A copper ion, Cu⁺, hops along a line of equivalent sites through a 12 nm insulating film at 150 °C, pulled towards the exit by a voltage. The barrier and hop rate are rough example values. Kinetic Monte Carlo gives the mean transit time $T_N$ for $N$ hops across the film, and $T$ is its limit for infinitely fine hops. As the hops are refined, the hop rates are rescaled to keep the zero-field diffusivity fixed. The curves in the figure are exact lattice means; the points are simulations.

**1. Each point averages 30,000 ions. Would four times as many bring the points to zero?**

No. At each site the program adds up the rates of the allowed hops, draws a random waiting time from the exponential distribution for that total, and then picks a direction in proportion to the rates. There is no time step, so there is no time-step error. What remains random is the average over ions, whose standard error falls as one over the square root of their number. Four times as many ions would halve the bars.

The points would then be expected to settle on the thick grey curve. Look at the one at $N=20$: it lies a little more than one standard error from that curve, which is ordinary scatter. Better statistics would probably move it *away* from zero. The number of ions controls the bars; the number of hops controls the curve.

**2. At 0.30 V, you go from 10 hops to 20 and the exact mean hardly changes. Has it converged?**

Compare the height of the thick curve at these two values of $N$, then look at what it does between them and beyond. The two grids agree because they stand on opposite sides of a summit, and both are wrong by far more than they differ.

A summit needs two competing errors:

- **The entrance makes the ion late.** At the first site the backward hop is forbidden. To leading order, the lattice acts as if the reflecting wall stood half a hop behind the start, leaving extra room for detours. This error shrinks as $1/N$.
- **The long hop makes the ion early.** The field multiplies the forward rate by an exponential factor and divides the backward rate by the same factor. Their difference grows faster than linearly with the voltage per hop, so coarse hops drift too fast. This error shrinks as $1/N^2$.

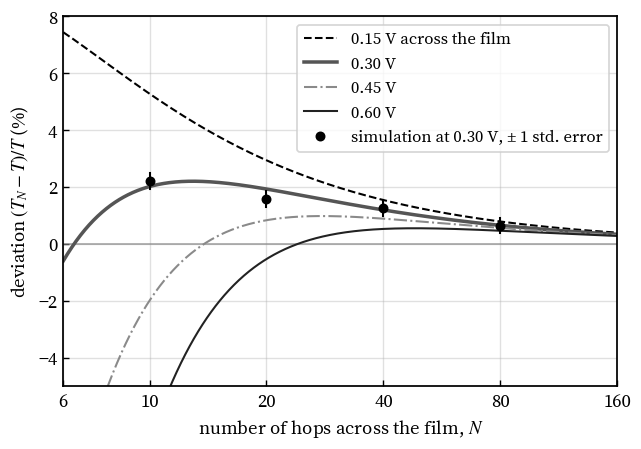

**3. Can the shape of the curves test this two-error account?**

Write the deviation as $A/N-B/N^2$, with $A$ and $B$ positive and fixed for each voltage. It is zero at $N_0=B/A$. Setting its slope to zero gives a maximum at $N=2B/A$, exactly twice $N_0$.

On the logarithmic axis, a factor of two is the same distance everywhere, namely the spacing between the grid lines at 10 and 20. Take the dash-dotted curve, find where it crosses zero, and step that distance to the right. You land at its flat top. The same step works for the thick curve and for the thin solid one, although their summits differ in height and position.

So a zero crossing is a cancellation, not convergence. A grid of 14 hops gives almost the right mean at 0.45 V, but on the same grid the ion is about 2% late at 0.30 V and between 2 and 3% early at 0.60 V. A voltage scan on that grid would distort the trend.

**4. Only beyond the summit does every refinement bring the mean closer to the limit. If the voltage doubles, does the summit move to twice as many hops?**

Twice as many hops would restore the same voltage per hop. But read the summits of the 0.30 V and 0.60 V curves: they lie near 13 and 48 hops, a ratio of nearly four. The zero crossings, at about half those values, move by the same factor.

The reason is where each error arises. Let $P=qV/kT$ be the electrical energy drop across the film in thermal units, with $q$ the ion's charge and $V$ the voltage; at 0.30 V, $P=8.23$. For strong bias, the entrance costs the time to drift half a hop, a fraction $1/(2N)$ of the crossing time, and it is paid once. The excess drift speed saves a fraction $(P/N)^2/24$, collected all along the film. They balance at the zero crossing:

$$\frac{1}{2N}=\frac{P^2}{24N^2}\quad\Rightarrow\quad N_0\approx\frac{P^2}{12}.$$

This gives 5.6 at 0.30 V and 22.6 at 0.60 V, slightly left of the drawn crossings because smaller terms from the entrance were dropped. The summit, at $2N_0$, follows the same square.

This tells you where steady improvement begins, not how many hops a given accuracy needs. The 0.60 V summit is so low that its curve at 80 hops lies closer to zero than the 0.30 V curve at 40.

**5. You want the 0.30 V mean within 0.5% of the fine-hop limit. Which setting should you change?**

Refinement alone works: the thick curve falls to 0.5% a little beyond $N=100$. But the number of simulated hops per ion grows roughly as $N^2$, so this costs about seven times as much as $N=40$.

Changing the entrance rule is cheaper. Instead of forbidding a hop into the wall, send it forward. The first site then has the same total rate as every other site, and the $1/N$ error disappears. At $N=40$ the exact mean becomes 138.8 s, against a limit of 138.9 s. On coarse grids at strong bias the old rule may still land closer, through the cancellation seen above.

All this applies when the hop is a numerical grid spacing. If 0.30 nm is the real atomic jump, then $N=40$ is part of the material. Keep it, keep the physical entrance rate, and report $T_N$: the deviation on the curve is then a property of the discrete lattice, not an error to remove.